# Fourier evaluation of the repulsion of two Gaussian charges

## 1. Premises and conventions

I work in Hartree atomic units: lengths in bohr ($a_0$), energies in hartree ($E_\mathrm{h}$) and Gaussian exponents in $a_0^{-2}$. My premises are the following.

1. Space is three-dimensional and unbounded, and two unit point charges of like sign at distance $r$ repel with the energy $1/r$.
2. Each of the two charges is a fixed spherical Gaussian distribution with a real, positive exponent and unit total charge.
3. Their repulsion is the Coulomb energy summed over all pairs of charge elements, one from each distribution.

I write the unit Gaussian of exponent $p$ as

$$g_p(\mathbf r)=\left(\frac{p}{\pi}\right)^{3/2}e^{-pr^2}. \tag{1}$$

Each Cartesian direction contributes $\sqrt{\pi/p}$ to the integral of the exponential, so $g_p$ integrates to one. Each direction also contributes $1/(2p)$ to the mean square radius, which is therefore $3/(2p)$.

The two charges are $n_A(\mathbf r)=g_p(\mathbf r-\mathbf A)$ and $n_B(\mathbf r)=g_q(\mathbf r-\mathbf B)$. I set $\mathbf R=\mathbf A-\mathbf B$ and $R=|\mathbf R|$. The quantity I want is the six-dimensional integral

$$J=\iint\frac{n_A(\mathbf r_1)\,n_B(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 . \tag{2}$$

It carries no factor $1/2$, because each pair of elements from the two distinct charges is counted once.

My Fourier convention puts the whole factor $(2\pi)^{-3}$ in the inverse transform:

$$\tilde f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r,\qquad f(\mathbf r)=\frac{1}{(2\pi)^3}\int\tilde f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\,d^3k . \tag{3}$$

The inversion theorem holds at every point when $f$ is continuous and both $f$ and $\tilde f$ are absolutely integrable. The error function and its complement are

$$\operatorname{erf}x=\frac{2}{\sqrt\pi}\int_0^x e^{-t^2}dt,\qquad \operatorname{erfc}x=1-\operatorname{erf}x=\frac{2}{\sqrt\pi}\int_x^\infty e^{-t^2}dt .$$

## 2. The transform of a Gaussian charge

I need one integral in one dimension, which I will use twice. For $s>0$ and real $b$, let

$$G(b)=\int_{-\infty}^{\infty}e^{-sy^2}\cos(by)\,dy .$$

The derivative of the integrand with respect to $b$ is bounded by the integrable function $|y|e^{-sy^2}$, so I may differentiate under the integral sign. I then use $ye^{-sy^2}=-(2s)^{-1}\,d(e^{-sy^2})/dy$ and integrate by parts. The boundary terms vanish with the Gaussian, leaving

$$G'(b)=-\int_{-\infty}^{\infty}y\,e^{-sy^2}\sin(by)\,dy=-\frac{b}{2s}\,G(b).$$

This linear differential equation has the initial value $G(0)=\sqrt{\pi/s}$, and its solution is

$$G(b)=\sqrt{\frac{\pi}{s}}\;e^{-b^2/(4s)} . \tag{4}$$

To transform $n_A$, I shift the integration variable to $\mathbf r-\mathbf A$, which brings out the phase $e^{-i\mathbf k\cdot\mathbf A}$. The remaining integral is a product of three Cartesian factors. In each of them the sine part is odd and integrates to zero, while the cosine part is (4) with $s=p$. The three factors $\sqrt{\pi/p}$ cancel the normalisation in (1). The same steps apply to $n_B$, so

$$\tilde n_A(\mathbf k)=e^{-k^2/(4p)}\,e^{-i\mathbf k\cdot\mathbf A},\qquad \tilde n_B(\mathbf k)=e^{-k^2/(4q)}\,e^{-i\mathbf k\cdot\mathbf B}. \tag{5}$$

Both transforms equal one at $\mathbf k=0$, which expresses the unit charge. Both are absolutely integrable, so the inversion in (3) applies to these densities.

## 3. The transform of the Coulomb kernel

The function $1/r$ is not integrable over all space, so the first integral in (3) does not converge absolutely for it. I therefore introduce the screened kernel

$$v_\lambda(r)=\frac{e^{-\lambda r}}{r},\qquad \lambda>0,$$

which is integrable, and I will remove the screening in the energy itself.

For the angular integral I put the polar axis along the fixed vector and call the cosine of the polar angle $\mu$:

$$\int e^{\pm i\mathbf k\cdot\mathbf r}\,d\Omega=2\pi\int_{-1}^{1}e^{\pm ikr\mu}\,d\mu=4\pi\,\frac{\sin kr}{kr}. \tag{6}$$

This holds whether the directions integrated over are those of $\mathbf r$ or those of $\mathbf k$. With the volume element $r^2\,dr\,d\Omega$ the powers of $r$ cancel, and

$$\tilde v_\lambda(k)=\frac{4\pi}{k}\int_0^\infty e^{-\lambda r}\sin(kr)\,dr=\frac{4\pi}{k}\,\operatorname{Im}\frac{1}{\lambda-ik}=\frac{4\pi}{k^2+\lambda^2}. \tag{7}$$

For each $k>0$ this tends to $4\pi/k^2$ as $\lambda\to0$.

## 4. From six dimensions to one

Let $J_\lambda$ be the integral (2) with $v_\lambda$ in place of the Coulomb kernel. I replace $n_B(\mathbf r_2)$ by its inverse transform and change variables from $\mathbf r_2$ to $\mathbf w=\mathbf r_1-\mathbf r_2$. The plane wave splits as $e^{i\mathbf k\cdot\mathbf r_2}=e^{i\mathbf k\cdot\mathbf r_1}e^{-i\mathbf k\cdot\mathbf w}$, which gives

$$J_\lambda=\frac{1}{(2\pi)^3}\iiint \left[n_A(\mathbf r_1)e^{i\mathbf k\cdot\mathbf r_1}\right]\left[v_\lambda(w)e^{-i\mathbf k\cdot\mathbf w}\right]\tilde n_B(\mathbf k)\,d^3r_1\,d^3w\,d^3k .$$

The modulus of the integrand is a product of three integrable functions, one of $\mathbf r_1$, one of $\mathbf w$ and one of $\mathbf k$. Fubini's theorem thus lets me do the two spatial integrals first. Each is a Fourier transform, the first at wave vector $-\mathbf k$ and the second at $\mathbf k$:

$$J_\lambda=\frac{1}{(2\pi)^3}\int\tilde n_A(-\mathbf k)\,\tilde v_\lambda(k)\,\tilde n_B(\mathbf k)\,d^3k . \tag{8}$$

By (5), the two phases combine to $e^{i\mathbf k\cdot\mathbf R}$. The two Gaussians combine to $e^{-k^2/(4\rho)}$ if I define the reduced exponent $\rho$ by

$$\frac1\rho=\frac1p+\frac1q,\qquad \rho=\frac{pq}{p+q}. \tag{9}$$

The exponents thus enter the energy through this single combination. Since the mean square radius of $g_p$ is $3/(2p)$, equation (9) says that $g_\rho$ has the sum of the mean square radii of the two charges.

Now I let $\lambda$ decrease to zero. In real space the integrand of $J_\lambda$ is positive and increases to the integrand of (2), so $J_\lambda\to J$ by monotone convergence. In (8) the modulus of the integrand is bounded, for every $\lambda$, by $4\pi e^{-k^2/(4\rho)}/k^2$. That bound is integrable, because the $k^2$ of the volume element cancels its singularity at the origin. Dominated convergence then shows that $J$ is finite and that

$$J=\frac{1}{(2\pi)^3}\int\frac{4\pi}{k^2}\,e^{-k^2/(4\rho)}\,e^{i\mathbf k\cdot\mathbf R}\,d^3k . \tag{10}$$

This limit is the sense in which I use $4\pi/k^2$ as the transform of $1/r$.

I do the angular part of (10) with (6). The factor $k^2$ from the volume element cancels the $1/k^2$ of the kernel, and the constants collect to $(4\pi)^2/(2\pi)^3=2/\pi$. One radial integral remains:

$$J(R)=\frac{2}{\pi}\int_0^\infty e^{-k^2/(4\rho)}\,\frac{\sin kR}{kR}\,dk . \tag{11}$$

At $R=0$ the quotient $\sin(kR)/(kR)$ stands for its limit, one.

## 5. The radial integral

The factor $1/k$ in (11) disappears when I differentiate the sine with respect to $R$. I therefore define

$$W(R)=R\,J(R)=\frac{2}{\pi}\int_0^\infty e^{-k^2/(4\rho)}\,\frac{\sin kR}{k}\,dk,\qquad W(0)=0 .$$

The derivative of the integrand with respect to $R$ is bounded by the integrable function $e^{-k^2/(4\rho)}$, so I may again differentiate under the integral sign. The resulting integrand is even in $k$, and its integral over the half line is half of (4) with $s=1/(4\rho)$ and $b=R$:

$$W'(R)=\frac{2}{\pi}\int_0^\infty e^{-k^2/(4\rho)}\cos(kR)\,dk=\frac{2}{\pi}\cdot\frac12\sqrt{4\pi\rho}\;e^{-\rho R^2}=2\sqrt{\frac{\rho}{\pi}}\;e^{-\rho R^2}.$$

I integrate from zero, using $W(0)=0$, and substitute $t=\sqrt\rho\,R'$:

$$W(R)=2\sqrt{\frac{\rho}{\pi}}\int_0^R e^{-\rho R'^2}\,dR'=\frac{2}{\sqrt\pi}\int_0^{\sqrt\rho R}e^{-t^2}\,dt . \tag{12}$$

The last expression is the error function. Dividing by $R$ gives the result,

$$\boxed{\,J(R)=\frac{\operatorname{erf}\left(\sqrt\rho\,R\right)}{R},\qquad \rho=\frac{pq}{p+q}\,} \tag{13}$$

Under the three premises it holds for all $p>0$, $q>0$ and $R>0$. It is symmetric in $p$ and $q$, as (2) requires.

## 6. Coincident centres and small distances

At $R=0$, equation (11) is itself a Gaussian integral over the half line:

$$J(0)=\frac{2}{\pi}\cdot\frac12\sqrt{4\pi\rho}=2\sqrt{\frac{\rho}{\pi}} . \tag{14}$$

To join this to (13), I substitute $R'=Rt$ in the first integral of (12) and divide by $R$. This gives a form that covers all $R\ge0$:

$$J(R)=2\sqrt{\frac{\rho}{\pi}}\;F_0(\rho R^2),\qquad F_0(T)=\int_0^1e^{-Tt^2}\,dt . \tag{15}$$

Here $F_0$ is the Boys function of order zero. The exponential series converges uniformly on the interval of integration, so I can integrate it term by term:

$$J(R)=2\sqrt{\frac{\rho}{\pi}}\sum_{n=0}^\infty\frac{(-\rho R^2)^n}{n!\,(2n+1)}=2\sqrt{\frac{\rho}{\pi}}\left(1-\frac{\rho R^2}{3}+\frac{\rho^2R^4}{10}-\cdots\right).$$

Thus $J$ is smooth at $R=0$ and has no term linear in $R$, so the force between concentric charges vanishes. For every $t>0$ the integrand of $F_0$ decreases as $T$ grows. Hence $J$ decreases strictly with distance, and (14) is its maximum.

## 7. Large distances

I measure the departure from the point-charge law by the fraction $\delta$ by which $J$ lies below $1/R$. With $x=\sqrt\rho\,R$, equation (13) gives

$$\delta=\frac{1/R-J}{1/R}=\operatorname{erfc}x,\qquad J=\frac{1-\delta}{R}. \tag{16}$$

The integral that defines erfc is positive, so $J<1/R$ at every finite $R>0$.

To find the size of $\delta$, I write $e^{-t^2}=-(2t)^{-1}\,d(e^{-t^2})/dt$ and integrate by parts:

$$\operatorname{erfc}x=\frac{e^{-x^2}}{x\sqrt\pi}-\frac{1}{\sqrt\pi}\int_x^\infty\frac{e^{-t^2}}{t^2}\,dt .$$

The same step applied to the remaining integral gives

$$\operatorname{erfc}x=\frac{e^{-x^2}}{x\sqrt\pi}\left(1-\frac{1}{2x^2}\right)+\frac{3}{2\sqrt\pi}\int_x^\infty\frac{e^{-t^2}}{t^4}\,dt .$$

Both remainder integrals are positive. Dropping the first gives an upper bound, and dropping the second gives a lower bound. For every $R>0$, therefore,

$$\delta_\infty\left(1-\frac{1}{2\rho R^2}\right)<\delta<\delta_\infty,\qquad \delta_\infty=\frac{e^{-\rho R^2}}{R\sqrt{\pi\rho}} . \tag{17}$$

The ratio $\delta/\delta_\infty$ tends to one as $\rho R^2\to\infty$, and it differs from one by less than $1/(2\rho R^2)$. The deficit in energy is $\delta/R$, which approaches $e^{-\rho R^2}/(R^2\sqrt{\pi\rho})$ in the same sense. It falls faster than any power of $1/R$, so an expansion of $J$ in inverse powers of $R$ has the single term $1/R$.

The repulsion $J$, in units of $\sqrt\rho$, is plotted against $x=\sqrt\rho\,R$ on logarithmic axes, where (13) gives a single curve for all exponents $p$ and $q$. At small $x$ it levels off at the value $2/\sqrt\pi$ of (14), while the point-charge law $1/x$ diverges. At large $x$ it joins that law from below, and beyond the marked distance $x$ = 1.82 the fraction $\delta$ is less than 0.01.

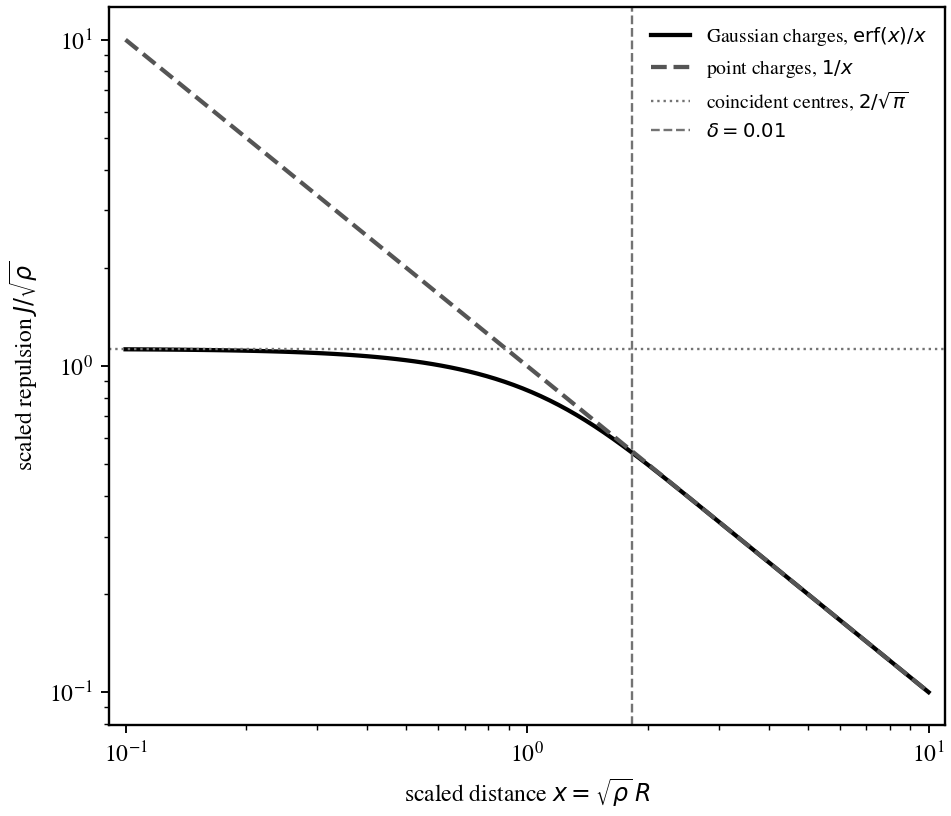

## 8. A check in real space

I can recover (13) without a Fourier transform. The starting point is the identity

$$p|\mathbf r-\mathbf A|^2+q|\mathbf r-\mathbf B|^2=(p+q)\left|\mathbf r-\frac{p\mathbf A+q\mathbf B}{p+q}\right|^2+\frac{pq}{p+q}\,|\mathbf A-\mathbf B|^2 , \tag{18}$$

which follows by expanding both sides and comparing the quadratic, linear and constant terms in $\mathbf r$.

In (2) I put $\mathbf u_1=\mathbf r_1-\mathbf A$, $\mathbf u_2=\mathbf r_2-\mathbf B$ and $\mathbf u=\mathbf u_1-\mathbf u_2$, so that $\mathbf r_1-\mathbf r_2=\mathbf R+\mathbf u$. At fixed $\mathbf u$, identity (18) turns the integral over $\mathbf u_1$ into that of a single Gaussian:

$$\int g_p(\mathbf u_1)\,g_q(\mathbf u_1-\mathbf u)\,d^3u_1=\left(\frac{pq}{\pi^2}\right)^{3/2}\left(\frac{\pi}{p+q}\right)^{3/2}e^{-\rho u^2}=g_\rho(\mathbf u).$$

Hence $J=\int g_\rho(\mathbf u)\,|\mathbf R+\mathbf u|^{-1}d^3u$, which is the electrostatic potential of the unit charge $g_\rho$ at distance $R$ from its centre. This charge is spherical, so Newton's shell theorem applies. A shell of radius $u<R$ contributes its charge divided by $R$, and a shell of radius $u>R$ contributes its charge divided by $u$:

$$J=\frac1R\int_0^R4\pi u^2g_\rho\,du+\int_R^\infty4\pi u\,g_\rho\,du . \tag{19}$$

Integration by parts gives $\operatorname{erf}x-(2x/\sqrt\pi)\,e^{-x^2}$ for the enclosed charge in the first term. The second term integrates directly to $2\sqrt{\rho/\pi}\;e^{-x^2}$. Since $x/R=\sqrt\rho$, the two exponential terms cancel and (13) is recovered.

I draw two consequences. First, the potential of any unit Gaussian $g_p$ is $\operatorname{erf}(\sqrt p\,r)/r$, with the value $2\sqrt{p/\pi}$ at its centre. Second, subtracting (19) from $1/R$ and using the unit total charge gives

$$\frac1R-J=\int_R^\infty4\pi u^2g_\rho\left(\frac1R-\frac1u\right)du .$$

The deficit thus comes from the part of $g_\rho$ that lies beyond the radius $R$.

## 9. From charges to orbital integrals

I take real, normalised s orbitals $\chi_A=(2a/\pi)^{3/4}e^{-a|\mathbf r-\mathbf A|^2}$, and likewise $\chi_B$, $\chi_C$, $\chi_D$ with exponents $b$, $c$, $d$ and centres $\mathbf B$, $\mathbf C$, $\mathbf D$. By (18), the product of two of them is a multiple of a unit Gaussian:

$$\chi_A\chi_B=S_{AB}\;g_{a+b}(\mathbf r-\mathbf P),\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{a+b},$$

$$S_{AB}=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}\exp\left(-\frac{ab}{a+b}\,|\mathbf A-\mathbf B|^2\right).$$

Because $g_{a+b}$ integrates to one, $S_{AB}$ is the overlap integral. In the same way $\chi_C\chi_D=S_{CD}\,g_{c+d}(\mathbf r-\mathbf Q)$, with $\mathbf Q=(c\mathbf C+d\mathbf D)/(c+d)$.

I write $(AB\vert CD)$ for the Coulomb integral with $\chi_A\chi_B$ as the distribution of electron 1 and $\chi_C\chi_D$ as that of electron 2. Equation (2) is linear in each distribution, so (15) gives

$$(AB\vert CD)=S_{AB}\,S_{CD}\;2\sqrt{\frac{\rho}{\pi}}\;F_0\left(\rho\,|\mathbf P-\mathbf Q|^2\right),\qquad \rho=\frac{(a+b)(c+d)}{a+b+c+d}. \tag{20}$$

If all four orbitals have the exponent $a$, the charge exponents are $p=q=2a$ and the reduced exponent is $\rho=a$.

## 10. Illustration: the 1s cores of N₂

I model the molecule by two nuclei of charge $Z$ = 7 at an assumed separation of 1.1 Å, that is, $R$ = 2.079 bohr. Each nucleus carries two electrons of opposite spin in one normalised s Gaussian of exponent $a$. The model has no valence electrons, and each core keeps the shape that it has in isolation. All the numbers below belong to this model.

I fix $a$ by minimising the energy of the closed-shell determinant of one isolated core. Since $\nabla\chi=-2a\,\mathbf r\,\chi$ about the nucleus, each electron has the kinetic energy $\tfrac12\int|\nabla\chi|^2d^3r=2a^2\langle r^2\rangle$. The density is $g_{2a}$, for which $\langle r^2\rangle=3/(4a)$, so this equals $3a/2$. The central potential found in Section 8 gives each electron the nuclear attraction $-2Z\sqrt{2a/\pi}$. The two electrons repel by (14) with $\rho=a$. The sum is

$$E(a)=3a-4Z\sqrt{\frac{2a}{\pi}}+2\sqrt{\frac a\pi}=3a-2\left(2\sqrt2\,Z-1\right)\sqrt{\frac a\pi}.$$

This is a quadratic in $\sqrt a$ with a positive leading coefficient, and its minimum lies at

$$a=\frac{\left(2\sqrt2\,Z-1\right)^2}{9\pi}.$$

For nitrogen I obtain $\rho=a$ = 12.50 $a_0^{-2}$ and a root-mean-square core radius of 0.130 Å. At the assumed separation, $x$ = 7.349 and $\rho R^2$ = 54.01.

Equation (20) now supplies the integrals. The one-centre repulsion is $(AA\vert AA)=2\sqrt{a/\pi}$, and the repulsion between the cores is $(AA\vert BB)=\operatorname{erf}(\sqrt a\,R)/R$. In the exchange integral both product charges sit at the bond midpoint and $S_{AB}=e^{-aR^2/2}$, so $(AB\vert AB)=2\sqrt{a/\pi}\,e^{-aR^2}$.

| Quantity | In hartree | In eV |
|---|---|---|
| One-centre repulsion $(AA\vert AA)$ | 3.989 | 108.6 |
| Two-centre repulsion $(AA\vert BB)$ | 0.4811 | 13.09 |
| Deficit $1/R-(AA\vert BB)=\delta/R$ | 1.28 × 10⁻²⁵ | 3.49 × 10⁻²⁴ |
| Exchange integral $(AB\vert AB)$ | 1.40 × 10⁻²³ | 3.80 × 10⁻²² |

The fractional deficit is $\delta$ = 2.666 × 10⁻²⁵, and its large-distance form is $\delta_\infty$ = 2.690 × 10⁻²⁵. Their relative difference $1-\delta/\delta_\infty$ is 0.901 %, within the bound of 0.926 % set by (17). The exchange integral equals $2\rho R^2\,\delta_\infty/R$, so by (17) it exceeds the deficit by a factor greater than $2\rho R^2$ = 108.0; the computed factor is 109.0.

To bring $\delta$ up to 0.01, I would have to move the two model cores to a distance of 0.273 Å, less than a third of the assumed separation. At that assumed separation, the four electron pairs with one member on each core give a Coulomb repulsion $4(AA\vert BB)$ of 52.36 eV. This lies below the repulsion $4/R$ of two point charges of two units each by the fraction 2.67 × 10⁻²⁵.